# Product pressure in a ligand-exchange equilibrium: solution key

## Problem

In the removal step of a thermal atomic layer etching cycle, a gaseous precursor L converts a solid metal fluoride into volatile products $\mathrm{X}_i$:

$$\mathrm{MF}_z(\mathrm{s})+a\,\mathrm{L}(\mathrm{g})\rightleftharpoons\sum_i\nu_i\,\mathrm{X}_i(\mathrm{g}),\qquad b=\sum_i\nu_i. \tag{1}$$

A closed, rigid vessel of gas volume $V$ at temperature $T$ holds an excess of the fluoride. It is filled with precursor at pressure $p_0$ and contains no products at the start.

Show by two independent methods that the equilibrium pressure of the products varies as $p_0^{a/b}$ when little precursor is consumed. Apply the result to the hypothetical channel

$$\mathrm{GaF_3(s)+Al(CH_3)_3(g)\rightleftharpoons Ga(CH_3)_3(g)+AlF_3(g)}, \tag{2}$$

and state what each method assumes.

**Conventions.** The coefficients $a$ and $\nu_i$ are positive, and the products are distinct species, different from L. The partial pressures are $p_L$ and $p_i$, and the total product pressure is $P=\sum_i p_i$. The fraction of precursor consumed is $f=1-p_L/p_0$. The standard pressure $p^\circ$ is 1 bar. The stoichiometric fractions $y_i$ and a pure number $C$ built from them are

$$y_i=\frac{\nu_i}{b},\qquad C=\prod_i y_i^{-\nu_i/b}. \tag{3}$$

In channel (2), $p_G$ is the pressure of trimethylgallium and $p_F$ that of $\mathrm{AlF_3}$ vapour.

## Route 1: minimum of the Helmholtz energy

### Step 1. Material balance

Let $\xi$ be the extent of reaction in moles, $n_0=p_0V/RT$ the initial amount of precursor and $n_s$ the initial amount of solid. The gases are ideal. The amounts of gas are $n_L=n_0-a\xi$ and $n_i=\nu_i\xi$, so that

$$P=\frac{b\,\xi RT}{V},\qquad p_i=y_iP,\qquad p_L=p_0-\frac{a}{b}P. \tag{4}$$

The products are thus in stoichiometric proportions at every extent, and $f=aP/(bp_0)$. An excess of solid means $n_s>n_0/a$, so that $\xi$ can range from $0$ to $n_0/a$.

### Step 2. The function to be minimised

At fixed $T$ and $V$, equilibrium is the minimum of the Helmholtz energy $A$. An ideal gas $k$ has the chemical potential $\mu_k=\mu_k^\circ+RT\ln(p_k/p^\circ)$ and contributes $n_k\mu_k-p_kV=n_k(\mu_k-RT)$ to $A$. The solid is taken as a pure phase of fixed chemical potential $\mu_s(T)$, and its volume is left out. Then

$$A(\xi)=(n_s-\xi)\mu_s+\sum_k n_k\left[\mu_k^\circ+RT\ln\frac{n_kRT}{Vp^\circ}-RT\right], \tag{5}$$

where $k$ runs over the precursor and the products.

The derivative of each term of the sum with respect to its own $n_k$ is $\mu_k$, because the $RT$ that comes from the logarithm cancels the $-RT$ in the bracket. With $dn_L/d\xi=-a$ and $dn_i/d\xi=\nu_i$,

$$\frac{dA}{d\xi}=\Delta G^\circ+RT\left[\sum_i\nu_i\ln\frac{p_i}{p^\circ}-a\ln\frac{p_L}{p^\circ}\right], \tag{6}$$

where $\Delta G^\circ=\sum_i\nu_i\mu_i^\circ-a\mu_L^\circ-\mu_s$.

### Step 3. Existence and uniqueness of the minimum

A second differentiation gives

$$\frac{d^2A}{d\xi^2}=RT\left(\frac{b}{\xi}+\frac{a^2}{n_0-a\xi}\right)>0. \tag{7}$$

The slope (6) tends to $-\infty$ as $\xi\to0$, where the product pressures vanish, and to $+\infty$ as $\xi\to n_0/a$, where the precursor runs out. By (7) it rises monotonically in between. It therefore has one zero, and that zero is the minimum of $A$. Setting (6) to zero gives the law of mass action,

$$\prod_i\left(\frac{p_i}{p^\circ}\right)^{\nu_i}=K\left(\frac{p_L}{p^\circ}\right)^{a},\qquad K=\exp\left(-\frac{\Delta G^\circ}{RT}\right). \tag{8}$$

### Step 4. The exponent

Insert $p_i=y_iP$. The left side of (8) becomes

$$\left(\frac{P}{p^\circ}\right)^{b}\prod_i y_i^{\nu_i}=\left(\frac{P}{Cp^\circ}\right)^{b}.$$

Taking the $b$-th root gives

$$P=C\,p^\circ K^{1/b}\left(\frac{p_L}{p^\circ}\right)^{a/b}. \tag{9}$$

Equation (9) holds at any degree of consumption, since $p_L$ is the precursor pressure that remains at equilibrium. Multiplying reaction (1) by a factor $\lambda$ multiplies $a$, $b$ and each $\nu_i$ by $\lambda$ and turns $K$ into $K^\lambda$. This leaves $a/b$, $C$ and $K^{1/b}$ unchanged, so (9) does not depend on how the equation is scaled.

### Step 5. Little precursor consumed

Put $p_L=p_0(1-f)$ into (9):

$$P=P_0\,(1-f)^{a/b},\qquad P_0=C\,p^\circ K^{1/b}\left(\frac{p_0}{p^\circ}\right)^{a/b}. \tag{10}$$

For $f\ll1$ this is the required result,

$$\boxed{P\simeq P_0\propto p_0^{\,a/b}}$$

The error can be bounded before the equilibrium is solved. Define $f_0=aP_0/(bp_0)$. Since $P\le P_0$, we have $f\le f_0$. For $a\le b$ we also have $(1-f)^{a/b}\ge1-f$, and hence

$$0\le1-\frac{P}{P_0}\le f_0. \tag{11}$$

For $a<b$ the quantity $f_0\propto p_0^{a/b-1}$ falls as $p_0$ rises, so the power law is approached on the side of high fill pressure.

The local exponent $s=d\ln P/d\ln p_0$ at fixed $T$ follows from the logarithmic derivative of (9). By (4), $d\ln p_L/d\ln p_0=(1-fs)/(1-f)$. Therefore $bs(1-f)=a(1-fs)$, or

$$s=\frac{a}{b-(b-a)f}. \tag{12}$$

This tends to $a/b$ as $f\to0$ and to $1$ as $f\to1$.

## Route 2: stationary state of a surface reaction cycle

This route uses rate equations and the counting of molecules, with no free energy or chemical potential.

### Step 1. The cycle and its rates

Scale reaction (1) so that its coefficients are whole numbers. The surface has $N_s$ equivalent, independent sites. Each passes through states $j=1,\dots,m$, where state 1 is the bare fluoride. Step $j$ leads from state $j$ to state $j+1$. The last step exposes fresh fluoride, so state $m+1$ is state 1 again.

In the forward direction, step $j$ takes up $\alpha_j$ precursor molecules and releases $\beta_{ij}$ molecules of product $i$. Each step takes up at most one molecule and releases at most one. One turn of the cycle carries out the reaction once:

$$\sum_j\alpha_j=a,\qquad\sum_j\beta_{ij}=\nu_i. \tag{13}$$

By the kinetic theory of ideal gases, molecules of mass $m_k$ strike unit area at the rate $p_k/\sqrt{2\pi m_kk_BT}$. A step that captures a molecule therefore has a rate proportional to the partial pressure of that species. The forward and backward rates of step $j$, per site in the starting state, are

$$u_j=k_j^+\,p_L^{\alpha_j},\qquad w_j=k_j^-\prod_i p_i^{\beta_{ij}}, \tag{14}$$

with positive constants $k_j^\pm$ fixed by the temperature.

Let $\theta_j$ be the fraction of sites in state $j$, with $\sum_j\theta_j=1$. The net rate of step $j$ per site and the change of the coverages are

$$J_j=u_j\theta_j-w_j\theta_{j+1},\qquad\frac{d\theta_j}{dt}=J_{j-1}-J_j, \tag{15}$$

where the index is cyclic. The coverages are taken to be steady at the momentary gas composition. All the $J_j$ then have one common value $J$.

### Step 2. The direction of turning

If $J>0$, then $u_j\theta_j>w_j\theta_{j+1}\ge0$ for every $j$, and every $\theta_j$ is positive. Multiply these $m$ inequalities. Because the cycle closes, the same product $\prod_j\theta_j$ stands on both sides and cancels, leaving $\prod_ju_j>\prod_jw_j$. If $J<0$, the same argument gives the opposite inequality.

If $J=0$ and the pressures are positive, one vanishing coverage would force all of them to vanish, contrary to $\sum_j\theta_j=1$. The coverages cancel again, and the two products are equal.

By (13) and (14), $J$ therefore has the sign of

$$\Phi=\kappa\,p_L^{\,a}-\prod_ip_i^{\nu_i},\qquad\kappa=\prod_j\frac{k_j^+}{k_j^-}. \tag{16}$$

The number and order of the steps have dropped out of the powers of the pressures.

### Step 3. Counting the molecules

Let all sites start in state 1, and let $Z_j$ be the net number of times that step $j$ has occurred. Then $Z=Z_m$ counts the completed turns. For $j\ge2$ the number of sites in state $j$ is $N_s\theta_j=Z_{j-1}-Z_j$. Summing these relations from $j+1$ to $m$ gives

$$0\le Z_j-Z\le N_s(1-\theta_1). \tag{17}$$

Take the number of sites in mid-cycle, $N_s(1-\theta_1)$, to be small compared with $Z$. Each $Z_j$ may then be replaced by $Z$. By (13), the gas has gained $\nu_iZ$ molecules of product $i$ and lost $aZ$ molecules of precursor:

$$p_i=\frac{\nu_iZk_BT}{V}=y_iP,\qquad p_L=p_0-\frac{aZk_BT}{V}. \tag{18}$$

### Step 4. The stationary state

By (18), $\Phi$ is positive at $Z=0$, decreases monotonically with $Z$, and is negative when the precursor is used up. It has one zero. Since $dZ/dt=N_sJ$ has the sign of $\Phi$, the vessel moves towards that zero from either side. There

$$\kappa\,p_L^{\,a}=P^{\,b}\prod_iy_i^{\nu_i}=\left(\frac{P}{C}\right)^b,$$

so that

$$P=C\,\kappa^{1/b}\,p_L^{\,a/b}. \tag{19}$$

When little precursor is consumed, $aZk_BT/V\ll p_0$, and (18) allows $p_L$ to be replaced by $p_0$:

$$\boxed{P\simeq C\,\kappa^{1/b}\,p_0^{\,a/b}}$$

The two routes have given the same exponent independently. If they describe the same system with the same scaling of (1), comparison of (9) and (19) also requires

$$\kappa=K\,(p^\circ)^{\,b-a}. \tag{20}$$

### Step 5. An explicit cycle for the gallium channel

Take a model cycle of three steps for channel (2):

1. Trimethylaluminium adsorbs on a bare site: $u_1=k_1^+p_L$ and $w_1=k_1^-$.
2. The ligands are exchanged and trimethylgallium leaves: $u_2=k_2^+$ and $w_2=k_2^-p_G$.
3. The remaining $\mathrm{AlF_3}$ desorbs and exposes fresh $\mathrm{GaF_3}$: $u_3=k_3^+$ and $w_3=k_3^-p_F$.

The steady solution of (15) is $\theta_j=D_j/D$, with $D=D_1+D_2+D_3$ and

$$\begin{aligned}D_1&=u_2u_3+w_1u_3+w_1w_2,\\D_2&=u_3u_1+w_2u_1+w_2w_3,\\D_3&=u_1u_2+w_3u_2+w_3w_1.\end{aligned}$$

In each difference $u_jD_j-w_jD_{j+1}$ the mixed terms cancel, which confirms the solution and leaves

$$J=\frac{k_1^+k_2^+k_3^+\,p_L-k_1^-k_2^-k_3^-\,p_Gp_F}{D}. \tag{21}$$

The rate vanishes at $p_Gp_F=\kappa p_L$. With $p_G=p_F$ this gives $p_G=\sqrt{\kappa p_L}$, which is (19) for $a=1$, $b=2$ and $C=2$.

## Application

Each reaction below is taken as the sole channel of its own model system. The fluoride on the left is solid, and all other species are gases.

| Reaction | $a$ | $b$ | $C$ | Exponent |
|---|---|---|---|---|
| $\mathrm{GaF_3+Al(CH_3)_3\rightleftharpoons Ga(CH_3)_3+AlF_3}$ | 1 | 2 | 2 | 1/2 |
| $\mathrm{AlF_3+2\,Al(CH_3)_3\rightleftharpoons3\,AlF(CH_3)_2}$ | 2 | 3 | 1 | 2/3 |
| $\mathrm{GaF_3+3\,Al(CH_3)_3\rightleftharpoons Ga(CH_3)_3+3\,AlF(CH_3)_2}$ | 3 | 4 | $4/3^{3/4}$ | 3/4 |
| $\mathrm{GaF_3+\tfrac12\,Al_2(CH_3)_6\rightleftharpoons Ga(CH_3)_3+AlF_3}$ | 1/2 | 2 | 2 | 1/4 |

The first and last rows show that the exponent depends on the molecular form that the precursor has in the gas at equilibrium: a precursor that remains an undissociated dimer in the vessel, as the last row assumes, gives half the exponent of the monomer.

For channel (2), equations (4) and (8) give $p_G=p_F=P/2$ and $p_G^2=Kp^\circ(p_0-p_G)$. The positive root and the local exponent (12) are

$$p_G=\frac{\sqrt{(Kp^\circ)^2+4Kp^\circ p_0}-Kp^\circ}{2},\qquad s=\frac{1}{2-f}, \tag{22}$$

with $f=p_G/p_0$. Here $f_0=\sqrt{Kp^\circ/p_0}$, so for $p_0\gg Kp^\circ$ the root reduces to $p_G\simeq\sqrt{Kp^\circ p_0}$.

Take a temperature of 550 K and an assumed $\Delta G^\circ$ of 90 kJ/mol. The numbers that follow belong to this model. The equilibrium constant is $K$ = 2.84 × 10⁻⁹, and $Kp^\circ$ = 2.84 × 10⁻⁴ Pa.

| $p_0$ (Pa) | $p_G$ from (22) (Pa) | $\sqrt{Kp^\circ p_0}$ (Pa) | $f$ | $s$ |
|---|---|---|---|---|
| 0.001 | 4.093 × 10⁻⁴ | 5.325 × 10⁻⁴ | 0.409 | 0.6286 |
| 0.1 | 0.005185 | 0.005325 | 0.0519 | 0.5133 |
| 10 | 0.05311 | 0.05325 | 0.00531 | 0.5013 |
| 100 | 0.1683 | 0.1684 | 0.00168 | 0.5004 |

By (11), the relative error $1-P/P_0$ of the square-root law is at most $\varepsilon$ when $p_0\ge Kp^\circ/\varepsilon^2$. For $\varepsilon$ = 0.01, this condition is met from 2.84 Pa upwards.

How does the square-root law fail as the fill pressure is lowered? The plot shows the root (22) against $p_0$ at 550 K and the assumed $\Delta G^\circ$ of 90 kJ/mol, together with its limits $\sqrt{Kp^\circ p_0}$ and $p_0$, which cross at $p_0=Kp^\circ$ = 2.84 × 10⁻⁴ Pa. Above the mark at 2.84 Pa the root follows the square-root law with a slope close to 1/2, while towards lower fill pressures it falls below that law and steepens to slope 1, because nearly all the precursor is consumed when $p_0\ll Kp^\circ$.

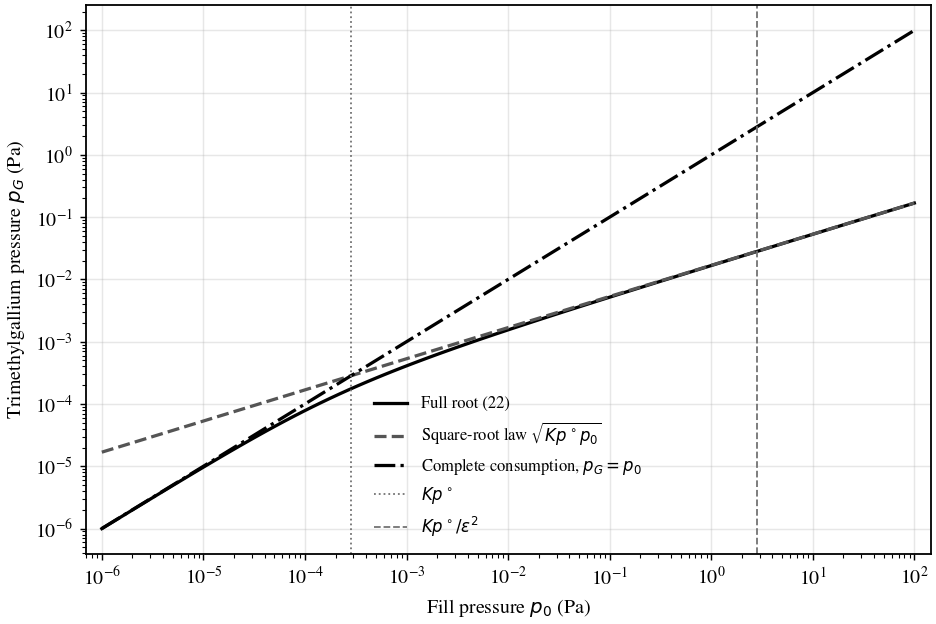

Each trimethylgallium molecule carries one gallium atom, so one equilibrated fill removes $p_GV/k_BT$ gallium atoms from the solid. For a volume of 1000 cm³ filled to 100 Pa, this is 2.22 × 10¹⁶ atoms. A fourfold fill pressure multiplies the amount removed by 2.001.

## What each route assumes

### Route 1

- The vessel has reached equilibrium at fixed $T$ and $V$. No mechanism enters, and the route gives no time for reaching that state.
- The gases form an ideal mixture. This supplies the logarithms in (6), which turn the stoichiometric coefficients into powers.
- The fluoride is a pure phase whose chemical potential is independent of the gas pressure and of the amount left. Its volume is left out.
- Surface energies and adsorbed molecules are omitted from $A$ and from the material balance.

On these premises the prefactor follows from the single quantity $\Delta G^\circ$.

### Route 2

- The reaction runs through one closed cycle on equivalent, independent sites, and each turn restores the starting surface. This premise takes the place of the constant $\mu_s$ of Route 1.
- Every step is reversible, with rate constants independent of coverage and pressure.
- The gas is ideal and uniform, so that capture rates are proportional to the partial pressures in the vessel.
- The coverages are steady at the momentary gas composition, and the sites in mid-cycle are few compared with the completed turns.

On these premises the route gives the direction of approach as well as the final state. Its prefactor is a ratio of rate constants, and the link (20) to $\Delta G^\circ$ needs Route 1.

### Premises shared by both routes

**Little consumption of a single precursor species in a single channel.** The balanced equation fixes $a$ and $b$. The condition $f\ll1$ is needed to pass from $p_L$ to $p_0$, and without it the exponent is given by (12).

**Products in stoichiometric proportions.** Suppose that $\mathrm{AlF_3}$ vapour is present at a pressure $q$ before channel (2) starts. Then $p_G(p_G+q)=Kp^\circ p_L$, and logarithmic differentiation at fixed $q$ gives

$$\frac{d\ln p_G}{d\ln p_L}=\frac{p_G+q}{2p_G+q}. \tag{23}$$

This runs from 1/2 at $q=0$ to 1 for $q\gg p_G$.

**No condensation of a product.** If solid $\mathrm{AlF_3}$ coexists with the gas, $p_F$ is fixed at its saturation pressure $p_{\mathrm{sat}}$. Equation (8) then gives $p_G=Kp^\circ p_L/p_{\mathrm{sat}}$, with exponent 1. The square-root law of the hypothetical channel thus presupposes that $p_F$ stays below $p_{\mathrm{sat}}$ or that the solid does not nucleate.

**Products retained in the vessel.** If they are swept away, $w_2=w_3=0$ in the three-step cycle, and (21) becomes

$$J=\frac{k_2^+k_3^+}{k_2^++k_3^+}\,\frac{p_L}{p_L+p_*},\qquad p_*=\frac{k_3^+(k_2^++k_1^-)}{k_1^+(k_2^++k_3^+)}. \tag{24}$$

The order of this rate in the precursor is $p_*/(p_L+p_*)$, which falls from 1 to 0 as $p_L$ rises. The equilibrium exponent $a/b$ is therefore distinct from the order of the removal rate.

**Fluoride left at equilibrium.** Suppose that the fluoride is a layer of the same $\mu_s$ on an inert support, and that its amount $n_s$ is smaller than the extent at which (6) vanishes. Then $A$ decreases until the layer is used up. The final product pressure is $P=b\,n_sRT/V$, independent of $p_0$, and the removal step is self-limiting.